Carbon deposition limit for metal-organic growth in hydrogen

1. Result

A metal-organic compound and hydrogen react to give solid metal and a gas of CH₄ and H₂. Let r be the ratio of carbon atoms to hydrogen atoms supplied, P the summed pressure of CH₄ and H₂, and K the value of p(H₂)²/p(CH₄) at equilibrium with graphite. At equilibrium, graphite is absent if and only if

r ≤ r*, with r* = ¼ [1 − √(K/(K + 4P))].

At r = r* the gas is saturated with carbon, and the amount of graphite is zero.

2. Premises and conventions

(a) Temperature T and pressure P are uniform and held constant.
(b) After the metal has deposited, the gas is an ideal mixture of CH₄ and H₂, with no other species. Hence p(CH₄) + p(H₂) = P.
(c) The metal is a pure solid. It holds no carbon or hydrogen and forms no carbide, and its amount is fixed by the supply.
(d) Carbon that leaves the gas forms pure graphite of unit activity. The chemical potential of graphite depends on T alone.
(e) The carbon and hydrogen reach equilibrium through

CH₄(g) ⇌ C(graphite) + 2 H₂(g).

(f) The supply contains n_C moles of carbon atoms and n_H moles of hydrogen atoms, both positive. The ratio r = n_C/n_H counts all these atoms, including carbon that may end up as graphite.

With standard pressure p° and standard reaction Gibbs energy ΔG° for the reaction as written in (e),

K = p° exp(−ΔG°/(RT)).

So K has the dimension of a pressure.

3. Atom balance

Let s be the moles of graphite, m the moles of CH₄ and h the moles of H₂.

Carbon: m = n_C − s.
Hydrogen: 4m + 2h = n_H, so h = n_H/2 − 2m.

One variable describes the gas conveniently: the fraction u of the hydrogen atoms that is present as H₂,

u = 2h/n_H = 1 − 4m/n_H.

Solving for the amounts gives

m = n_H(1 − u)/4,
h = n_H u/2,
m + h = n_H(1 + u)/4.

Since m and h cannot be negative, 0 ≤ u ≤ 1. Insert m = n_C − s:

u = 1 − 4(n_C − s)/n_H = 1 − 4r + 4s/n_H.

Two facts follow.

• Without graphite, s = 0 and u = u₀ = 1 − 4r. This state exists if r ≤ ¼.
• At fixed supply, du/ds = 4/n_H > 0. Depositing carbon raises the share of hydrogen atoms present as H₂.

4. Gibbs energy along the reaction

At constant T and P the equilibrium state minimises the Gibbs energy G over the permitted values of s. With G_metal constant,

G = G_metal + s μ(C) + m μ(CH₄) + h μ(H₂).

For the ideal gases,

μ(CH₄) = μ°(CH₄) + RT ln[p(CH₄)/p°],
μ(H₂) = μ°(H₂) + RT ln[p(H₂)/p°],

where p(CH₄) = P m/(m + h) and p(H₂) = P h/(m + h).

The balances give dm/ds = −1 and dh/ds = 2. Differentiating G yields

dG/ds = μ(C) − μ(CH₄) + 2μ(H₂) + m dμ(CH₄)/ds + h dμ(H₂)/ds.

The last two terms cancel. Write n = m + h. Since P is constant,

m dμ(CH₄)/ds + h dμ(H₂)/ds
= RT [m (m′/m − n′/n) + h (h′/h − n′/n)]
= RT [m′ + h′ − n′]
= 0,

where a prime denotes d/ds. What remains is

dG/ds = ΔG° + RT ln(Q/p°), with Q = p(H₂)²/p(CH₄).

The definition of K gives ΔG° = −RT ln(K/p°). Therefore

dG/ds = RT ln(Q/K).

If Q < K, forming graphite lowers G. If Q > K, forming graphite raises G.

5. The quotient Q as a function of u

From the amounts in section 3,

p(CH₄) = P(1 − u)/(1 + u),
p(H₂) = 2Pu/(1 + u).

Their sum is P, as premise (b) requires. The quotient is

Q = [4P²u²/(1 + u)²] · (1 + u)/[P(1 − u)]
= 4Pu²/[(1 − u)(1 + u)]
= 4Pu²/(1 − u²).

Its derivative is

dQ/du = 8Pu/(1 − u²)²,

which is positive for 0 < u < 1. Thus Q rises strictly from 0 at u = 0 and grows without bound as u → 1. It takes the value K at exactly one point u*:

4Pu*² = K(1 − u*²)
u*²(K + 4P) = K
u* = √(K/(K + 4P)).

The positive root is taken because u is a fraction of atoms. For positive K and P, 0 < u* < 1.

6. Which state is the minimum?

Since u rises with s and Q rises with u, dG/ds = RT ln(Q/K) rises strictly with s. So G is strictly convex in s and has one minimum on the permitted interval. Three cases cover all supplies.

Case A: r < ¼ and u₀ ≥ u*.
At s = 0, Q ≥ K and dG/ds ≥ 0. For every s > 0 the derivative is positive. The minimum lies at s = 0, and graphite is absent.

Case B: r < ¼ and u₀ < u*.
At s = 0, Q < K and dG/ds < 0. As s → n_C, methane vanishes, u → 1 and dG/ds → +∞. The derivative therefore passes through zero at some s > 0. The minimum lies there, with u = u*, and graphite is present.

Case C: r ≥ ¼.
The hydrogen balance permits s ≥ n_C − n_H/4. At this lower end u = 0, and dG/ds → −∞ as the end is approached from above. The minimum lies at a larger s, again with u = u*. Since the lower end is not negative, s > 0 and graphite is present.

Graphite is thus absent exactly when u₀ ≥ u*. With u₀ = 1 − 4r:

1 − 4r ≥ √(K/(K + 4P))
4r ≤ 1 − √(K/(K + 4P))
r ≤ ¼ [1 − √(K/(K + 4P))] = r*.

Because u* > 0, r* < ¼, so case C lies outside the graphite-free range, as it must. This proves the result.

7. Second route: partial pressures at saturation

The limiting ratio also follows directly from the equilibrium quotient. Let x = p(CH₄)/P. With p(H₂) = P(1 − x), saturation requires

P(1 − x)² = Kx,

or

x² − (2 + K/P)x + 1 = 0.

The two roots have product 1 and sum 2 + K/P > 2. They are positive and distinct, so one is below 1 and the other above 1. A mole fraction cannot exceed 1. With S = √(K² + 4KP), the admissible root is

x* = (2P + K − S)/(2P).

A gas of methane fraction x contains x carbon atoms for every 4x + 2(1 − x) = 2(1 + x) hydrogen atoms. Its atomic ratio is x/[2(1 + x)]. At saturation,

r* = (2P + K − S)/[2(4P + K − S)].

To simplify, use S² = K(K + 4P):

2P + K − S = ½ (S − K)²/K,
4P + K − S = S(S − K)/K.

Since S > K, the common factor S − K may be cancelled:

r* = (S − K)/(4S) = ¼(1 − K/S).

Finally K/S = √(K/(K + 4P)), which reproduces the limit.

8. Amount of graphite beyond the limit

If r > r*, the equilibrium gas has u = u*. Its methane content is

m = n_H(1 − u*)/4 = r* n_H.

The carbon balance gives

s = n_C − m = (r − r*) n_H.

The fraction of the supplied carbon deposited as graphite is

s/n_C = 1 − r*/r.

The gas that coexists with graphite has the atomic ratio r*, whatever the excess of carbon in the supply. The criterion must therefore be applied to the supplied ratio r: the ratio in the remaining gas does not reveal how much carbon has left it.

9. Dependence on pressure and temperature

At constant K,

∂r*/∂P = ½ √K (K + 4P)^(−3/2) > 0.

Raising the pressure widens the graphite-free range. The reaction in (e) turns one mole of gas into two, so compression favours methane.

The limits are

P/K → 0: r* → ½ P/K,
P/K → ∞: r* → ¼.

The first line gives the leading term. The second is the atomic ratio of methane itself.

For a prescribed ratio r < ¼, the condition can be solved for pressure. From Q(u₀) ≥ K,

P ≥ K(1 − u₀²)/(4u₀²).

With u₀ = 1 − 4r, 1 − u₀² = 8r(1 − 2r), so

P ≥ K · 2r(1 − 2r)/(1 − 4r)².

At constant P, differentiate ln u*² = ln K − ln(K + 4P):

2 du*/u* = (1 − u*²) d ln K.

Since r* = (1 − u*)/4,

∂r*/∂ln K = −u*(1 − u*²)/8.

A larger K lowers the limit. The van 't Hoff equation, d ln(K/p°)/dT = ΔH°/(RT²), where ΔH° is the standard enthalpy of the reaction in (e), then gives

(∂r*/∂T)_P = −u*(1 − u*²) ΔH°/(8RT²).

The limit falls with temperature if ΔH° > 0 and rises if ΔH° < 0.

The effect of a change in ΔG° at fixed T follows from d ln K = −dΔG°/(RT):

∂r*/∂ΔG° = u*(1 − u*²)/(8RT).

10. From atomic ratio to hydrogen feed

Let one mole of precursor supply one mole of metal atoms, a moles of carbon atoms and b moles of hydrogen atoms, and no other element. With N moles of H₂ added per mole of precursor,

r = a/(b + 2N).

This ratio falls as N rises. The condition r ≤ r* becomes

N ≥ (a/r* − b)/2.

Nickelocene, Ni(C₅H₅)₂, has a = b = 10. Its minimum hydrogen feed is

N* = 5(1/r* − 1) = 5(3 + u*)/(1 − u*).

Complete conversion of the ligands to methane has the stoichiometry

Ni(C₅H₅)₂ + 15 H₂ → Ni + 10 CH₄.

The excess over this requirement is

N* − 15 = 2a u*/(1 − u*) > 0.

Hence the stoichiometric hydrogen feed does not prevent graphite at equilibrium. Some H₂ must remain in the product gas to keep Q at or above K.

In a feed of nickelocene and H₂ alone, the nickelocene mole fraction is y = 1/(1 + N). Its largest graphite-free value is

y* = 1/(1 + N*) = (1 − u*)/[4(4 + u*)].

11. Numerical illustration: nickelocene in hydrogen

Conditions: T = 550 K and P = 1000 Pa, which is 10 mbar. The standard pressure is p° = 100000 Pa. The model uses an assumed ΔG° = 28 kJ/mol for CH₄ → C + 2 H₂ at this temperature. The numbers below are therefore results of the model.

Equilibrium constant:
K = p° exp(−ΔG°/(RT)) = 2.19 mbar.

Fraction of hydrogen atoms present as H₂ at saturation:
u* = √(K/(K + 4P)) = 0.228.

Limiting atomic ratio:
r* = (1 − u*)/4 = 0.193.

Partial pressures at the limit:
p(CH₄) = P(1 − u*)/(1 + u*) = 6.29 mbar,
p(H₂) = 2Pu*/(1 + u*) = 3.71 mbar.

Minimum hydrogen feed:
N* = 5(1/r* − 1) = 20.9 moles of H₂ per mole of nickelocene.

Largest nickelocene mole fraction in the feed:
y* = 1/(1 + N*) = 4.57 %.

With the stoichiometric feed N = 15, r = ¼. Section 8 then gives a deposited carbon fraction of 1 − 4r* = u*, or 22.8 % of the supplied carbon.

The assumed ΔG° enters the limit with the slope ∂r*/∂ΔG° = 0.0059 per kJ/mol. A larger ΔG° raises r* and reduces the hydrogen needed.

Each curve of the limiting ratio r* rises with pressure towards ¼, the atomic ratio of methane. The temperature is held at 550 K, and the assumed ΔG° = 28 kJ/mol is compared with 24 and 32 kJ/mol. For each ΔG°, supplies on or below the curve are free of graphite at equilibrium, and those above it deposit carbon.

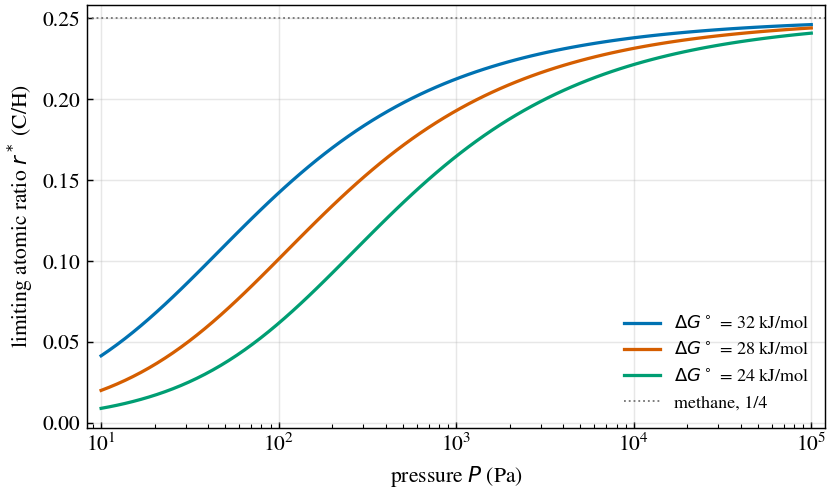

